## Optimum trace width under current crowding

### Model

A planar metal coil for a 10 GHz oscillator on GaAs is modelled as a flat trace of length $\ell$, width $w$, thickness $t$ and conductivity $\sigma$. Its series resistance $R$ contains the loss in the metal alone. Phasors are peak amplitudes with the time factor $e^{+j\omega\tau}$, where $\tau$ is time.

The premises are these:

- The current flows along the trace and is uniform through its thickness.
- The total magnetic field normal to the trace, including any contribution from eddy currents, is uniform over the width and the same along the length.
- The ratio $b=|B|/|I|$ of this field to the coil current is independent of $w$. Widths are changed about a fixed centre line.

Let $x$ run across the trace from $-w/2$ to $w/2$, let $z$ run along it, and write $B_y=b\,e^{j\varphi}I$. Faraday's law gives $\partial_xE_z=j\omega B_y$. Integrating over $x$ and requiring the net current to be $I$ gives

$$J(x)=\frac{I}{wt}+j\sigma\omega b\,e^{j\varphi}I\,x .$$

The mean power lost per unit length is $(t/2\sigma)\int|J|^2dx$. The cross term in $|J|^2$ is odd in $x$ and integrates to zero, whatever the phase $\varphi$. Equating the power lost over the length $\ell$ to $|I|^2R/2$ gives

$$R(w)=\frac{\ell}{\sigma t w}+\frac{\ell\sigma t\,\omega^2b^2w^3}{12}.$$

The first term is the ohmic resistance and the second the proximity resistance. Both are convex for $w>0$, so a stationary point is the unique minimum. Setting $dR/dw=0$ gives $w^4=4/(\sigma\omega tb)^2$, hence

$$w_*=\sqrt{\frac{2}{\sigma\omega t b}} .$$

The ratio of proximity to ohmic resistance is $(\sigma\omega tb)^2w^4/12$, which equals $1/3$ at $w_*$. The least resistance is therefore $4\ell/(3\sigma t w_*)$. At this width the eddy current density at an edge has the magnitude $\sigma\omega b|I|w_*/2=|I|/(w_*t)$, equal to the mean current density.

### Problem

The following resistances are made for the exercise and rounded as data are. They represent four coils with the same centre line, measured at 10 GHz, with contact resistance and substrate loss already removed.

| Width (µm) | Resistance (Ω) |
|---:|---:|
| 3 | 17.0 |
| 5 | 11.2 |
| 7 | 10.8 |
| 9 | 13.2 |

Each resistance has an independent error of zero mean and standard uncertainty $s=$ 0.1 Ω, rounding included. The length is 1.0 mm and the thickness is 0.50 µm with standard uncertainty 0.01 µm. The error in thickness is common to all coils and independent of the resistance errors. Length, widths and frequency are taken as exact.

Infer $\sigma$, $b$, the optimum width and the least resistance, with their standard uncertainties.

### Inference

Choose the reference width $w_0=$ 5 µm and set $u=w/w_0$. The model becomes linear in two unknown resistances:

$$R=\frac{P}{u}+Qu^3,\qquad P=\frac{\ell}{\sigma t w_0},\qquad Q=\frac{\ell\sigma t\,\omega^2b^2w_0^3}{12}.$$

Since the four uncertainties are equal, minimise $\sum_i(R_i-P/u_i-Qu_i^3)^2$. With $S_n=\sum_iu_i^n$, $G_1=\sum_iR_i/u_i$ and $G_3=\sum_iR_iu_i^3$, the normal equations are

$$S_{-2}P+S_2Q=G_1,\qquad S_2P+S_6Q=G_3 .$$

Their solution is

$$P=\frac{S_6G_1-S_2G_3}{D},\qquad Q=\frac{S_{-2}G_3-S_2G_1}{D},\qquad D=S_{-2}S_6-S_2^2 .$$

The data give $P=$ 10.00 Ω and $Q=$ 1.312 Ω. Eliminating $\sigma t$ from the definitions of $P$ and $Q$ yields

$$\sigma=\frac{\ell}{Ptw_0},\qquad b=\frac{\sqrt{12PQ}}{\omega\ell w_0},\qquad w_*=w_0\left(\frac{P}{3Q}\right)^{1/4},\qquad R_*=\frac{4Pw_0}{3w_*}.$$

Thus $w_*$ follows from the ratio $P/Q$, without the values of $\ell$, $t$ or $\omega$.

The residuals, data minus fit, are 0.05, -0.11, 0.06 and -0.01 Ω in order of increasing width. Their sum of squares divided by $s^2$ is 1.8. Four data and two fitted parameters give this quantity an expectation of 2 under the stated error model.

### How the errors carry through

The solution is linear in the data: $P=\sum_i\alpha_iR_i$ and $Q=\sum_i\beta_iR_i$, with

$$\alpha_i=\frac{S_6u_i^{-1}-S_2u_i^3}{D},\qquad \beta_i=\frac{S_{-2}u_i^3-S_2u_i^{-1}}{D}.$$

For independent errors, the variances are $s^2\sum_i\alpha_i^2$ and $s^2\sum_i\beta_i^2$, and the covariance is $s^2\sum_i\alpha_i\beta_i$. Carrying out the sums gives

$$V_{PP}=\frac{s^2S_6}{D},\qquad V_{QQ}=\frac{s^2S_{-2}}{D},\qquad V_{PQ}=-\frac{s^2S_2}{D}.$$

The standard uncertainties are 0.053 Ω for $P$ and 0.017 Ω for $Q$. The covariance is negative: an error that raises one fitted term tends to lower the other.

To first order in the errors, logarithmic differentiation gives

$$\frac{\delta w_*}{w_*}=\frac14\left(\frac{\delta P}{P}-\frac{\delta Q}{Q}\right),\qquad
\frac{\delta b}{b}=\frac12\left(\frac{\delta P}{P}+\frac{\delta Q}{Q}\right),$$

$$\frac{\delta R_*}{R_*}=\frac34\frac{\delta P}{P}+\frac14\frac{\delta Q}{Q},\qquad
\frac{\delta\sigma}{\sigma}=-\frac{\delta P}{P}-\frac{\delta t}{t}.$$

Write $r_P^2=V_{PP}/P^2$, $r_Q^2=V_{QQ}/Q^2$ and $k=V_{PQ}/(PQ)$. Squaring and averaging gives the relative variances

$$r_w^2=\frac{r_P^2+r_Q^2-2k}{16},\qquad r_b^2=\frac{r_P^2+r_Q^2+2k}{4},$$

$$r_R^2=\frac{9r_P^2+r_Q^2+6k}{16},\qquad r_\sigma^2=r_P^2+\left(\frac{s_t}{t}\right)^2,$$

where $s_t$ is the standard uncertainty of the thickness. Because $k<0$, the correlation increases the uncertainty of $w_*$ and decreases that of $b$.

### Result

| Quantity | Inferred value | Standard uncertainty |
|---|---:|---:|
| $\sigma$ (MS/m) | 40.0 | 0.83 |
| $b$ (mT/A) | 39.94 | 0.23 |
| $w_*$ (µm) | 6.313 | 0.026 |
| $R_*$ (Ω) | 10.56 | 0.040 |

These are parameters of the model coil. The optimum lies between the second and third measured widths.

The resistance $R$ is plotted against the trace width $w$ as the four data, the fitted curve and its two terms, for a length of 1.0 mm, a thickness of 0.50 µm and a frequency of 10 GHz. The ohmic term falls with width while the proximity term rises, and their sum has a shallow minimum at $w_*$. There the ohmic term is still three times the proximity term; the two become equal only at a larger width.

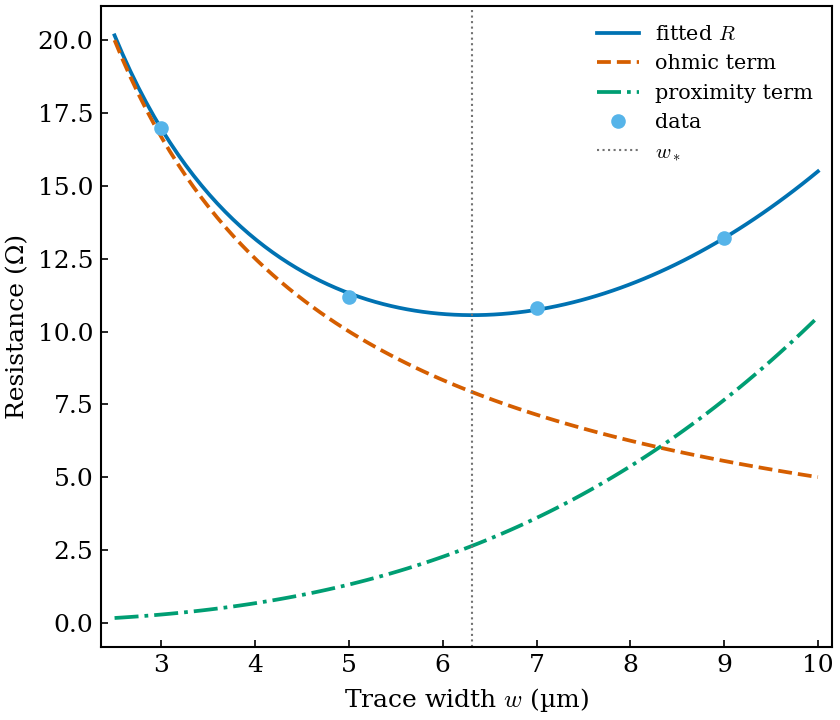

A common gain error that multiplies every resistance by $1+\epsilon$ multiplies both $P$ and $Q$ by this factor. It leaves $w_*$ unchanged, multiplies $b$ and $R_*$ by $1+\epsilon$, and divides $\sigma$ by $1+\epsilon$.

The resistance penalty for a slightly wrong width follows from the one-third rule. With $v=w/w_*$,

$$\frac{R}{R_*}=\frac{3}{4v}+\frac{v^3}{4}=1+\frac32(v-1)^2+O\!\left((v-1)^3\right).$$

A relative width error equal to $r_w$ thus raises the resistance, to second order, by the fraction $3r_w^2/2=$ 2.5 × 10⁻⁵. The width uncertainty enters the resistance penalty through its square.